\section{Elastic scattering phase shifts from linear-response TDDFT}

Atomic units are used, the electrons are non-relativistic and the nucleus is fixed. The target has $N$ electrons, net charge $Q\ge0$ and a spherically symmetric spin-doublet ground state of energy $E_N$. With one more electron it forms a bound, nondegenerate singlet ground state of energy $E_{N+1}=E_N-I$, where $I>0$ is the ionisation energy of the $(N+1)$-electron system. The projectile energy $k^2/2$ lies below the first excitation energy of the target, so the scattering is elastic. Total spin is conserved, and singlet and triplet collisions have separate phase shifts. In $\pm$ the upper sign refers to the singlet and the lower to the triplet.

\subsection*{Problem 1. Phase shifts from a hard wall}

Assume that beyond a radius $r_0$ the wave function is the antisymmetrised product of the target ground state and an orbital of angular momentum $l$ and radial part $\chi(r)/r$, which moves in the potential $-Q/r$. Enclose the system in a hard sphere of radius $R>r_0$, and assume that the wall leaves both ground states unchanged. Express the phase shift $\delta_l$ through the excitation energies $\omega_n>I$ of the enclosed $(N+1)$-electron system.

\paragraph{Solution.}
Beyond $r_0$ the energies of target and projectile add, so an excited state has energy $E_N+k_n^2/2$. Subtracting $E_{N+1}$ gives
\begin{equation}
\frac{k_n^2}{2}=\omega_n-I .
\label{eq:k}
\end{equation}
Let $F_l$ and $G_l$ be the regular and irregular Coulomb functions with Sommerfeld parameter $-Q/k$, which behave at large $r$ as the sine and cosine of the same phase. The phase shift relative to the Coulomb wave is defined by
\begin{equation}
\chi(r)\propto F_l(kr)\cos\delta_l+G_l(kr)\sin\delta_l ,\qquad r>r_0 .
\label{eq:outer}
\end{equation}
Inside the sphere a box state obeys the same equation as the scattering state of the same energy. The wall therefore selects the scattering states with $\chi(R)=0$:
\begin{equation}
\tan\delta_l(k_n)=-\frac{F_l(k_nR)}{G_l(k_nR)} .
\label{eq:tan}
\end{equation}
For a neutral target $F_0=\sin kr$ and $G_0=\cos kr$, so $\chi\propto\sin(kr+\delta_0)$ and
\begin{equation}
\delta_0(k_n)=n\pi-k_nR .
\label{eq:swave}
\end{equation}
The wall fixes the phase modulo $\pi$, and the integer $n$ selects its branch. Each level gives the phase shift at one energy, and changing $R$ moves that energy.

\subsection*{Problem 2. The threshold of a positive ion}

For $Q>0$ and without the wall, write the bound levels of angular momentum $l$ as $\omega=I-Q^2/(2\nu^2)$ with $\nu=m-\mu_l$, where $m$ is an integer and $\mu_l$ is the quantum defect. Assume that $\chi'/\chi$ at $r_0$ is continuous in energy across threshold. Relate $\delta_l$ at $k\to0$ to $\mu_l$ at $m\to\infty$.

\paragraph{Solution.}
Put $s=\sqrt{8Qr}$. For $k\to0$ at fixed $r$ the Coulomb functions reduce to Bessel functions,
\begin{equation}
F_l\simeq\sqrt{\pi kr}\,J_{2l+1}(s),\qquad G_l\simeq-\sqrt{\pi kr}\,Y_{2l+1}(s),
\end{equation}
and Eq.~\eqref{eq:outer} becomes
\begin{equation}
\chi\propto\sqrt r\,\bigl[J_{2l+1}(s)\cos\delta_l-Y_{2l+1}(s)\sin\delta_l\bigr].
\label{eq:above}
\end{equation}
Below threshold the decaying solution is the Whittaker function $W_{\nu,l+1/2}(2Qr/\nu)$, whose form for $\nu\to\infty$ at fixed $r$ is
\begin{equation}
\chi\propto\sqrt r\,\bigl[J_{2l+1}(s)\cos\pi\nu+Y_{2l+1}(s)\sin\pi\nu\bigr].
\end{equation}
With $\nu=m-\mu_l$ this is Eq.~\eqref{eq:above} with $\pi\mu_l$ in place of $\delta_l$, up to a factor $(-1)^m$. The two limits have the same logarithmic derivative at $r_0$, so they are proportional. Since $J_{2l+1}$ and $Y_{2l+1}$ are independent,
\begin{equation}
\delta_l(k\to0)=\pi\,\mu_l(m\to\infty)\pmod\pi .
\end{equation}

\subsection*{Problem 3. The excitation energies}

Let the $(N+1)$-electron ground state have a closed-shell Kohn--Sham description with real orbitals $\phi_j$, energies $\epsilon_j$ and Hartree--exchange--correlation energy $E_{\rm Hxc}$. Take the adiabatic kernel $f_{\sigma\sigma'}=\delta^2E_{\rm Hxc}/\delta n_\sigma\delta n_{\sigma'}$, where $n_\sigma$ are the spin densities. Obtain the $\omega_n$ from time-dependent density functional theory (TDDFT), and find $k_n$ to first order in the kernel.

\paragraph{Solution.}
By the Lehmann representation, the spin-density response has poles at the excitation energies of the states that the spin densities couple to the ground state. At a pole the linearised Kohn--Sham equations have a solution without an external drive.

Label a transition from an occupied orbital $i$ to an empty orbital $a$ by $p$, and put $A_p=\epsilon_a-\epsilon_i$ and $\xi_p=\phi_i\phi_a$. At time $\tau$ write the perturbed spin-up orbital as
\begin{equation}
e^{-i\epsilon_i\tau}\Bigl[\phi_i+\sum_a\bigl(u_pe^{-i\omega\tau}+v_p^*e^{i\omega\tau}\bigr)\phi_a\Bigr].
\end{equation}
The spin-down amplitudes are the same for a singlet and opposite for a triplet. The $e^{-i\omega\tau}$ part of the spin-up density change is $\sum_p\xi_p(u_p+v_p)$. The potential it induces, together with its spin-down partner, has matrix elements $[\Gamma(u+v)]_p$, where
\begin{equation}
\Gamma_{pp'}=\iint\xi_p(\mathbf r)\,\bigl(f_{\uparrow\uparrow}\pm f_{\uparrow\downarrow}\bigr)(\mathbf r,\mathbf r')\,\xi_{p'}(\mathbf r')\,d\mathbf r\,d\mathbf r' .
\end{equation}
With the diagonal matrix $A$ of the $A_p$, the two frequency components give
\begin{equation}
Au+\Gamma(u+v)=\omega u,\qquad Av+\Gamma(u+v)=-\omega v .
\label{eq:uv}
\end{equation}
Their sum is $(A+2\Gamma)(u+v)=\omega(u-v)$ and their difference is $A(u-v)=\omega(u+v)$. Eliminating $u-v$ yields Casida's equation for $P=u+v$,
\begin{equation}
A(A+2\Gamma)P=\omega^2P .
\label{eq:casida}
\end{equation}
Assume that beyond $r_0$ the Kohn--Sham potential equals $-Q/r$ and that this region does not contribute to $\Gamma$. Then the excitation energies from Eq.~\eqref{eq:casida} in the box, inserted in Eqs.~\eqref{eq:k} and \eqref{eq:tan}, give the TDDFT phase shifts.

For a potential that vanishes at infinity, the ionisation-potential theorem identifies $-I$ with the highest occupied eigenvalue. With an approximate functional we define $I$ by that eigenvalue, which makes $\omega=I$ the onset of the Kohn--Sham continuum. For a transition that is nondegenerate within its symmetry, Eq.~\eqref{eq:casida} gives $\omega=A_p+\Gamma_{pp}$ to first order in $\Gamma$. If it starts from the highest occupied orbital, then
\begin{equation}
\frac{k_n^2}{2}=\epsilon_a+\Gamma_{pp}.
\label{eq:spa}
\end{equation}
The first term describes scattering by the ground-state Kohn--Sham potential, and the second separates singlet from triplet.

\subsection*{Problem 4. Transmission in one dimension}

Replace the sphere by walls at $x=\pm R$, and take a reflection-symmetric target with short-range forces. Find the transmission amplitude from the box levels.

\paragraph{Solution.}
Parity takes the place of $l$. Outside the target the even and odd waves are
\begin{equation}
\psi_e=\cos(k|x|+\delta_e),\qquad\psi_o=\operatorname{sgn}(x)\sin(k|x|+\delta_o).
\label{eq:waves}
\end{equation}
As in Eq.~\eqref{eq:swave}, they vanish at the walls when
\begin{equation}
\delta_e=\bigl(n-\tfrac12\bigr)\pi-k_nR,\qquad\delta_o=n\pi-k_nR ,
\label{eq:wall}
\end{equation}
with $k_n$ from Eq.~\eqref{eq:k}. The combination $e^{i\delta_e}\psi_e+ie^{i\delta_o}\psi_o$ has the incoming wave $e^{ikx}$ on the left and equals $te^{ikx}$ on the right, where
\begin{equation}
t=\tfrac12\bigl(e^{2i\delta_e}+e^{2i\delta_o}\bigr),\qquad|t|^2=\cos^2(\delta_e-\delta_o).
\label{eq:t}
\end{equation}
Both phases are needed at the same $k$. If half-widths $R_e$ and $R_o$ place an even and an odd level, respectively, at $\omega=I+k^2/2$, then $t=\tfrac12(e^{-2ikR_o}-e^{-2ikR_e})$.

\subsection*{Problem 5. The contact-interaction model}

Two electrons on a line have the Hamiltonian
\begin{equation}
H=\sum_{j=1}^2\Bigl[-\frac12\frac{\partial^2}{\partial x_j^2}-Z\delta(x_j)\Bigr]+\lambda\,\delta(x_1-x_2),\qquad0<\lambda<2Z .
\end{equation}
Approximate $E_{\rm Hxc}$ by its Hartree and exchange parts, and find the kernel, the Kohn--Sham ground state and $I$. From here on, drop terms that vanish exponentially with $R$.

\paragraph{Solution.}
The well imposes the cusp condition $\psi'(0^+)=-Z\psi(0)$ on even functions and does not act on odd ones. The target, with $N=1$, has the single bound state $\sqrt Z\,e^{-Z|x|}$ of energy $-Z^2/2$, so the elastic range is $0<k<Z$.

For a contact interaction the Hartree and exchange terms between equal spins cancel, which leaves
\begin{equation}
E_{\rm Hx}=\lambda\int n_\uparrow n_\downarrow\,dx,\qquad f_{\uparrow\uparrow}=0,\qquad f_{\uparrow\downarrow}=\lambda\,\delta(x-x').
\end{equation}
Both electrons occupy one orbital $\phi_0$. With $w(x)=\lambda\phi_0^2(x)$, the Kohn--Sham Hamiltonian is $h=-\tfrac12\partial_x^2-Z\delta(x)+w$, and $\Gamma$ is the matrix of $\pm w$ between empty orbitals. For $x\neq0$ the equation $h\phi_0=\epsilon_0\phi_0$ is solved by
\begin{equation}
\phi_0=\frac{\kappa}{\sqrt\lambda\,\sinh(\kappa|x|+\beta)},\qquad\epsilon_0=-\frac{\kappa^2}{2}.
\end{equation}
The cusp condition requires $\kappa\coth\beta=Z$, and normalisation requires $2\kappa(\coth\beta-1)=\lambda$. Hence
\begin{equation}
\kappa=Z-\frac\lambda2,\qquad I=\frac{\kappa^2}{2}.
\end{equation}

\subsection*{Problem 6. The amplitude to first order}

Find the singlet and triplet transmission amplitudes to first order in $\lambda$, and compare them with perturbation theory for $H$.

\paragraph{Solution.}
At $\lambda=0$ the waves \eqref{eq:waves} hold for all $x$. The cusp condition gives $\delta_e^{(0)}=\theta_Z\equiv\arctan(Z/k)$, while $\delta_o^{(0)}=0$. Equation~\eqref{eq:t} then gives
\begin{equation}
t_0=\frac{k}{k-iZ}.
\end{equation}
To first order $w=\lambda Ze^{-2Z|x|}$. It shifts $\epsilon_a$ by its expectation value $\langle w\rangle$ in the box state, and the kernel adds $\Gamma_{pp}=\pm\langle w\rangle$. By Eq.~\eqref{eq:spa} the wave number changes by $k^{(1)}=(1\pm1)\langle w\rangle/k$.

Equation~\eqref{eq:wall} keeps $kR+\delta(k)$ fixed for a given level, so the phase at fixed $k$ changes by $\delta^{(1)}=-(R+d\delta^{(0)}/dk)\,k^{(1)}$. The bracket equals the norm of the unperturbed wave of either parity:
\begin{equation}
\int_{-R}^{R}\psi^2\,dx=R-\frac{\sin2\delta^{(0)}}{2k}=R+\frac{d\delta^{(0)}}{dk}.
\end{equation}
It cancels the normalisation in $\langle w\rangle$, and the box size drops out:
\begin{equation}
\delta^{(1)}=-\frac{1\pm1}{k}\int_{-\infty}^{\infty}w\,\psi^2\,dx .
\end{equation}
The two parities give the same integral,
\begin{equation}
2Z\int_0^\infty e^{-2Zx}\cos^2(kx+\theta_Z)\,dx=2Z\int_0^\infty e^{-2Zx}\sin^2kx\,dx=\frac{k^2}{2(k^2+Z^2)} .
\end{equation}
Both phases therefore change by the same amount, and $t=t_0e^{2i\delta^{(1)}}$ to this order:
\begin{equation}
t=\frac{k}{k-iZ}\Bigl[1-(1\pm1)\frac{i\lambda k}{k^2+Z^2}\Bigr]+O(\lambda^2).
\label{eq:first}
\end{equation}
The probability $|t|^2$ has no first-order correction. In the triplet the kernel cancels the Hartree--exchange potential, and in the singlet it doubles its effect.

The unperturbed eigenstates of $H$ are $[\phi_0(x_1)\phi_a(x_2)\pm\phi_a(x_1)\phi_0(x_2)]/\sqrt2$. In them the interaction has the expectation value $(1\pm1)\lambda\int\phi_0^2\phi_a^2\,dx$, which is the level shift found above. Equation~\eqref{eq:first} thus agrees with first-order perturbation theory for $H$. The triplet function vanishes at $x_1=x_2$, so the triplet amplitude of $H$ equals $t_0$ for every $\lambda$.

\subsection*{Problem 7. The singlet amplitude at finite coupling}

Solve the singlet response equations of Problem 5's functional without expanding in $\lambda$.

\paragraph{Solution.}
Form $u(x)=\sum_au_a\phi_a$ and $v(x)=\sum_av_a\phi_a$. In Eq.~\eqref{eq:uv}, $A$ becomes $h-\epsilon_0$ and $\Gamma$ becomes $w$. Components along $\phi_0$ may be admitted, because for $\omega\ne0$ the equations make them cancel in $u+v$. With $\omega=(k^2+\kappa^2)/2$ and $q=\sqrt{k^2+2\kappa^2}$, the equations for $x>0$ are
\begin{equation}
-\tfrac12u''+2wu+wv=\tfrac12k^2u,\qquad-\tfrac12v''+2wv+wu=-\tfrac12q^2v .
\end{equation}
Define $c(x)=\kappa\coth(\kappa x+\beta)$, so that $w=c^2-\kappa^2$, $c'=-w$ and $w'=-2cw$. Substitution with these relations verifies two solutions for the pair $(u,v)$:
\begin{equation}
\mathbf a=e^{ikx}\bigl((k+ic)^2,\,-w\bigr),\qquad\mathbf b=e^{-qx}\bigl(w,\,(q+c)^2\bigr).
\end{equation}
A third is $\mathbf a^*$. The fourth grows as $e^{qx}$ and is excluded by the distant wall. The real solutions are therefore $\operatorname{Re}(C\mathbf a)+C'\mathbf b$, with $C$ complex and $C'$ real.

At the origin $c=Z$ and $w=w_0\equiv Z^2-\kappa^2$. An odd solution vanishes there, and an even solution is annihilated there by $\partial_x+Z$. Either pair of conditions can be met if $\operatorname{Re}(CD)=0$, where $D$ is the corresponding determinant at $x=0^+$:
\begin{align}
D_o&=\det(\mathbf a,\mathbf b)=(k+iZ)^2(q+Z)^2+w_0^2,\\
D_e&=\det(\mathbf a'+Z\mathbf a,\mathbf b'+Z\mathbf b)=-4i\omega^2(k+iZ)(q+Z).
\end{align}
Thus $C\propto iD^*$. At large $x$, $c\to\kappa$ and $v\to0$, while $u\propto\sin(kx+2\theta_\kappa-\arg D)$ with $\theta_\kappa=\arctan(\kappa/k)$. Imposing $u(R)=0$ and comparing with Eq.~\eqref{eq:wall} gives
\begin{equation}
\delta_e=2\theta_\kappa-\theta_Z,\qquad\delta_o=2\theta_\kappa-\arg D_o ,
\label{eq:phases}
\end{equation}
where $0<\arg D_o<\pi$. By Eq.~\eqref{eq:t} the singlet amplitude is
\begin{equation}
t=\frac12\Bigl(\frac{k+i\kappa}{k-i\kappa}\Bigr)^2\Bigl[\frac{k-iZ}{k+iZ}+\frac{D_o^*}{D_o}\Bigr].
\label{eq:full}
\end{equation}
Since $w_0^2=O(\lambda^2)$ and $\theta_\kappa=\theta_Z-\lambda k/[2(k^2+Z^2)]+O(\lambda^2)$, its expansion reproduces Eq.~\eqref{eq:first}. The positive term $w_0^2$ makes $\arg D_o<2\theta_Z$. Hence $|\delta_e-\delta_o|<\theta_Z$, and in this approximation the singlet has $|t|^2>|t_0|^2$.

\subsection*{Problem 8. From box levels to transmission}

Take the assumed model parameters $Z=1$ and $\lambda=0.5$, with walls at $R=12$. Solve Eq.~\eqref{eq:casida} in a finite basis, extract the phase shifts and compare them with Eq.~\eqref{eq:phases}. Evaluate $t$ at $k=0.5$.

\paragraph{Solution.}
Here $\kappa=0.750$ and $I=0.28125$. For $j=1,\dots,24$ use the odd functions $\sin(j\pi x/R)$ and the even functions $\cos[(j-\tfrac12)\pi x/R]+e^{-2Z|x|}$, which obey the cusp condition. The series $w=4\kappa^2\sum_{m\ge1}m\,e^{-2(\kappa|x|+\beta)m}$, of which ten terms are kept, reduces the matrix elements to integrals of exponentials. Let $\mathsf S$ be the overlap matrix, and let $\mathsf A$ and $\mathsf W$ be the matrices of $h-\epsilon_0$ and $w$. Equation~\eqref{eq:casida} becomes
\begin{equation}
\mathsf S^{-1}\mathsf A\,\mathsf S^{-1}(\mathsf A\pm2\mathsf W)P=\omega^2P .
\end{equation}
The lowest even eigenvalue stems from the null vector $\phi_0$ of $h-\epsilon_0$ and is not an excitation. It takes the label $n=1$, so the even scattering levels start at $n=2$. The three lowest singlet excitations of each parity are as follows.

\begin{center}
\begin{tabular}{lccccc}
\hline
parity & $n$ & $\omega_n$ & $k_n$ & $\delta$, Eq.~\eqref{eq:wall} & $\delta$, Eq.~\eqref{eq:phases}\\
\hline
even & 2 & $0.3266$ & $0.3011$ & $1.0998$ & $1.0998$\\
even & 3 & $0.4555$ & $0.5903$ & $0.7704$ & $0.7704$\\
even & 4 & $0.6587$ & $0.8689$ & $0.5687$ & $0.5687$\\
odd & 1 & $0.3187$ & $0.2738$ & $-0.1442$ & $-0.1442$\\
odd & 2 & $0.4286$ & $0.5429$ & $-0.2321$ & $-0.2321$\\
odd & 3 & $0.6073$ & $0.8075$ & $-0.2651$ & $-0.2651$\\
\hline
\end{tabular}
\end{center}

All six levels lie in the elastic range, and the two sets of phases, given in radians, agree to one part in a thousand or better. The odd triplet level with $n=2$ gives $\delta_o=0.0060$ at $k=0.5231$. The odd triplet phase of $H$ is zero by Problem 6, so this value measures the error of the calculation in that channel.

The six singlet box levels fall on the curves of Eq.~\eqref{eq:phases}, which the figure shows across the elastic range $0<k<Z$ for $Z=1$ and $\lambda=0.5$. With the walls at $R=12$, each level samples the phase shift of its parity at one wave number. The repulsion lowers both singlet phases below the bare-well values $\theta_Z$ and $0$, which are also the triplet phases of $H$.

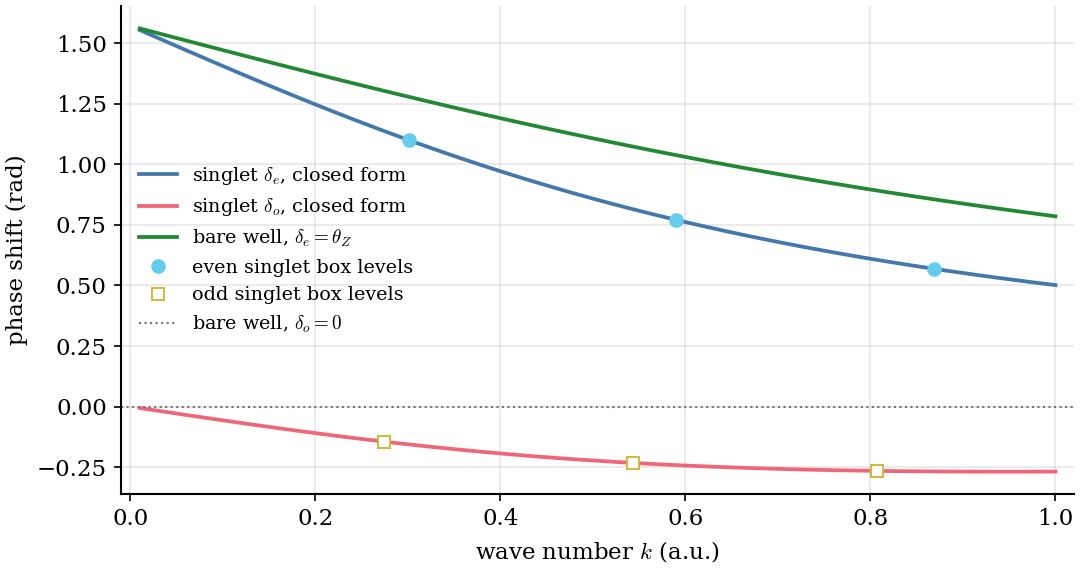

At $k=0.5$ the bare well has $t_0=0.200+0.400\,i$ and $|t_0|^2=0.200$, which are also the triplet values of $H$. For the singlet, the first-order formula \eqref{eq:first} gives $t=0.360+0.320\,i$. Equation~\eqref{eq:phases} gives $\delta_e=0.8584$ and $\delta_o=-0.2222$, so the singlet amplitude of the model in the adiabatic exchange approximation is
\begin{equation}
t=0.379+0.280\,i,\qquad|t|^2=0.222.
\end{equation}